# Response and spray-time error of a vacuum tracer test

A leak on an evacuated volume is sprayed with tracer gas for a time $t$, and the indicated leak rate is read at the end of the spray. The reading falls short of the true leak rate by the fraction $\exp(-St/V)$, where $V$ is the volume and $S$ the effective pumping speed for the tracer. The worked case is a gas stick of 2 litre pumped through a narrow tube at $S$ = 0.1 litre per second.

## Model and conventions

- $Q$ is the tracer leak rate as a throughput (pressure × volume / time). It steps from zero to a constant value when the spray starts.
- $p$ is the tracer partial pressure in the volume, with background subtracted, so $p(0)=0$.
- The gas is well mixed and at constant temperature. Walls neither take up nor release tracer.
- $S$ is constant and refers to the outlet of the volume. The gas content of the tube is set to zero.
- The instrument is calibrated to show the outgoing throughput, $Q_m = Sp$. At first it is taken to respond instantly.

The tracer balance is

$$V\frac{dp}{dt}=Q-Sp .$$

With $p(0)=0$ its solution is

$$p=\frac{Q}{S}\left(1-e^{-St/V}\right),\qquad \frac{Q_m}{Q}=1-e^{-St/V}.$$

Define the time constant $\tau=V/S$, the scaled time $x=t/\tau$ and the fractional shortfall $\varepsilon=1-Q_m/Q$. Then $\varepsilon=e^{-x}$, and a shortfall below a chosen $\varepsilon$, with $0<\varepsilon<1$, requires

$$t>t_\varepsilon=\frac{V}{S}\ln\frac{1}{\varepsilon}.$$

For the gas stick, $\tau$ = 20 s.

## What dimensional analysis fixes

The five quantities $Q_m$, $Q$, $S$, $V$ and $t$ contain three independent dimensions: pressure, volume and time. Two dimensionless groups remain, so

$$\frac{Q_m}{Q}=f\!\left(\frac{St}{V}\right).$$

Two scaling rules follow before any equation is solved. First, pressure enters through $Q_m$ and $Q$ alone, so the fractional shortfall is independent of leak size. Second, doubling $V$ has the same effect on the ratio as halving $S$ or halving $t$. The balance equation supplies the function, $f(x)=1-e^{-x}$.

## Short and long sprays

For $x\ll1$, expansion of the exponential gives

$$\frac{Q_m}{Q}=x-\frac{x^2}{2}+\dots=\frac{St}{V}\left(1-\frac{x}{2}+\dots\right).$$

The volume is filling, and the reading grows in proportion to time. The leading correction comes from tracer already pumped away.

For $x\gg1$ the reading approaches $Q$, and the correction is $-e^{-x}$. Each further interval of 46.1 s reduces the shortfall $e^{-t/\tau}$ tenfold.

The two leading forms, $Q_m/Q=x$ and $Q_m/Q=1$, meet at $x=1$. This defines the crossover $t=\tau$, where the reading is the fraction 0.632 of the true leak rate.

| Spray time (s) | $x$ | $1-e^{-x}$ | $x-x^2/2$ | Shortfall $e^{-x}$ |
|---:|---:|---:|---:|---:|
| 2 | 0.100 | 0.0952 | 0.0950 | 0.905 |
| 5 | 0.250 | 0.221 | 0.219 | 0.779 |
| 20 | 1 | 0.632 | 0.500 | 0.368 |
| 60 | 3 | 0.950 | −1.50 | 0.0498 |

The two-term short-spray form turns negative once $x^2/2$ exceeds $x$, so it cannot be carried into the long-spray regime.

A tolerance $\eta$ gives the crossover a width. The linear form $x$ overstates the reading by the relative amount

$$\frac{x}{1-e^{-x}}-1=\frac{x}{2}+\dots,$$

so to leading order in small $\eta$ it serves up to the time at which $x/2=\eta$. The saturated form $Q_m=Q$ has a shortfall below $\eta$ from $t=\tau\ln(1/\eta)$ onward. With $\eta$ = 0.05, the full expression places the lower edge at 1.97 s, and the upper edge is at 59.9 s. Between these times neither leading form meets that tolerance.

The plot below shows the indicated fraction against spray time for the gas stick, with $\tau$ fixed at 20 s and an instant detector, together with the two leading forms. The full result follows the linear form at short times, bends away below the point where the two forms meet at $t=\tau$, and then levels off towards the true leak rate. The vertical lines mark the edges of the crossover for $\eta$ = 0.05.

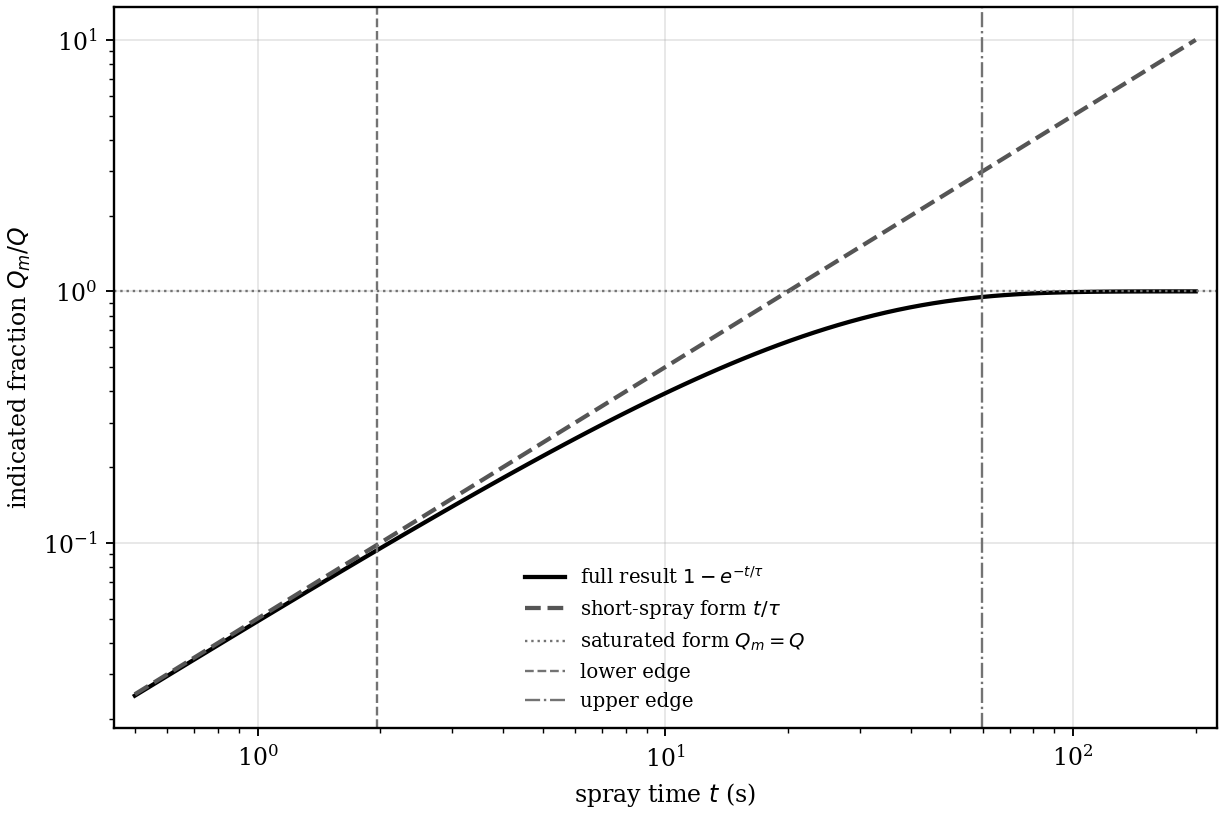

## Choosing the permitted shortfall

| Permitted shortfall $\varepsilon$ | Required spray time (s) |
|---:|---:|
| 0.1 | 46.1 |
| 0.05 | 59.9 |
| 0.01 | 92.1 |
| 0.001 | 138 |

For small $\varepsilon$ the cost is logarithmic. At the other end, let $y=1-\varepsilon$ be the fraction of the leak rate that must be shown. For $y\ll1$,

$$t_\varepsilon=\tau\ln\frac{1}{1-y}=\tau\left(y+\frac{y^2}{2}+\dots\right),$$

so the time is proportional to the required fraction. The crossover $t_\varepsilon=\tau$ lies at $\varepsilon=e^{-1}$, which is 0.368.

## Volume and pumping speed at fixed spray time

| Parameter | Small-value regime of $Q_m/Q$ | Large-value regime of $Q_m/Q$ | Crossover |
|---|---|---|---|
| $t$ | $(St/V)(1-x/2)$ | $1-e^{-St/V}$, near 1 | $V/S$ |
| $S$ | $(St/V)(1-x/2)$ | $1-e^{-St/V}$, near 1 | $V/t$ |
| $V$ | $1-e^{-St/V}$, near 1 | $(St/V)(1-x/2)$ | $St$ |

For a spray of 5 s, the crossover speed at the present volume is 0.400 litre per second. The crossover volume at the present speed is 0.500 litre.

Pressure responds differently from throughput. Since

$$p=\frac{Qt}{V}\,\frac{1-e^{-x}}{x}=\frac{Qt}{V}\int_0^1e^{-xu}\,du,$$

raising $S$ at fixed $Q$, $t$ and $V$ lowers $p$, while it raises $Q_m=Sp$. For small $S$, $p\to Qt/V$ with relative correction $-x/2$. For large $S$, $p\to Q/S$ with relative correction $-e^{-St/V}$. An assumed leak rate of 10⁻⁸ Pa m³/s gives 2.21 × 10⁻⁵ Pa after 5 s and 1.00 × 10⁻⁴ Pa in the steady state.

## Tube or pump: which one sets the speed?

Let the tube have conductance $C$ and let the pump have speed $S_p$ at the far end, where the tracer pressure is $p_p$. Quasi-steady flow requires

$$C(p-p_p)=S_pp_p=Sp.$$

Eliminating $p_p$ gives

$$\frac1S=\frac1C+\frac1{S_p},\qquad \tau=\frac VC+\frac V{S_p}.$$

The time constants add, which makes both limits clear:

- For $S_p\gg C$, $\tau=(V/C)(1+C/S_p)$. The tube dominates.
- For $S_p\ll C$, $\tau=(V/S_p)(1+S_p/C)$. The pump dominates.
- At the crossover $S_p=C$, each contributes half of $\tau$.

Take an assumed pump speed of 1 litre per second. The stated effective speed then implies $C$ = 0.111 litre per second. The tube contributes 18 s to $\tau$ and the pump 2 s. An unlimited pump would remove the second part and leave the first.

For a long round tube in free-molecular flow, $C$ scales as the cube of the bore at fixed length, temperature and gas. Multiplying the bore by $b$ therefore gives

$$\tau(b)=\frac{V}{b^3C}+\frac{V}{S_p}.$$

Doubling the bore reduces $\tau$ to 4.25 s in this model. The tube and pump contributions become equal at $b=(S_p/C)^{1/3}$, which is 2.08.

## Leak size and a fixed alarm threshold

The fractional shortfall is independent of $Q$, but the time to reach a fixed alarm reading $Q_0$ is not. For $Q>Q_0$, setting $Q_m=Q_0$ gives

$$t_a=\tau\ln\frac{Q}{Q-Q_0}.$$

For a large leak, $Q\gg Q_0$,

$$t_a=\tau\frac{Q_0}{Q}\left(1+\frac{Q_0}{2Q}+\dots\right).$$

Here the product $Qt_a$ tends to the constant $Q_0\tau$: the alarm responds to the amount of tracer admitted. Near the threshold, write $Q=(1+\delta)Q_0$ with $0<\delta\ll1$. Then

$$t_a=\tau\left(\ln\frac1\delta+\delta+\dots\right),$$

which grows without bound as $\delta\to0$. The crossover $t_a=\tau$ lies at $Q/Q_0$ = 1.58.

For the gas stick, a leak at 10 times the threshold triggers after 2.11 s. One at 1.01 times the threshold needs 92.3 s.

Conversely, the smallest leak that reaches the alarm during a spray of length $t$ is

$$\frac{Q_{\min}}{Q_0}=\frac1{1-e^{-x}}=\frac1x+\frac12+\dots\quad(x\ll1).$$

A spray of 5 s gives $Q_{\min}/Q_0$ = 4.52; the two displayed terms give 4.50. A silent alarm after this spray therefore does not establish $Q<Q_0$.

## Adding detector lag

Now let the detector follow its input as a first-order stage with time constant $\tau_d$, starting from zero. For $\tau_d\ne\tau$, the shortfall at the end of the spray becomes

$$\varepsilon=\frac{\tau e^{-t/\tau}-\tau_de^{-t/\tau_d}}{\tau-\tau_d}.$$

For $t\ll\tau$ and $t\ll\tau_d$, the reading starts quadratically: $Q_m/Q\approx t^2/(2\tau\tau_d)$. If $\tau_d\ll\tau$, this form meets the lag-free line $t/\tau$ where $t/2=\tau_d$.

For $\tau_d\ll\tau$ and $t\gg\tau_d$, the second exponential drops out, and

$$t_\varepsilon\approx\tau\ln\frac1\varepsilon+\tau\ln\frac1{1-\tau_d/\tau}
=\tau\ln\frac1\varepsilon+\tau_d+\dots .$$

The leading cost of a fast detector is thus one detector time constant. The formula is symmetric under exchange of the two stages, so a slow detector, $\tau_d\gg\tau$, gives $t_\varepsilon\approx\tau_d\ln(1/\varepsilon)+\tau$ for $t\gg\tau$. At the crossover $\tau_d=\tau$, the limit is $\varepsilon=(1+x)e^{-x}$.

With an assumed detector time constant of 1 s, the spray time for $\varepsilon$ = 0.05 rises from 59.9 s to 60.9 s. After 5 s the indicated fraction falls from 0.221 to 0.181. The detector and volume time constants would be equal at a volume of 0.100 litre.

## Using the scaling to plan a test

Suppose the spray must last 5 s and the permitted shortfall is 0.05. With an instant detector, there are two direct ways to meet the requirement:

1. **Change the speed.** At the present volume, $S=(V/t)\ln(1/\varepsilon)$ gives 1.20 litre per second. This exceeds the assumed pump speed, so widening the tube cannot suffice with that pump: $S<S_p$ for any finite $C$.
2. **Change the volume.** At the present speed, $V=St/\ln(1/\varepsilon)$ gives 0.167 litre.

If neither is changed, the spray must last at least 59.9 s. Under the stated premises, a shorter reading can also be corrected through

$$Q=\frac{Q_m}{1-e^{-St/V}}.$$

For the 5 s spray and an instant detector, the correction factor is 4.52.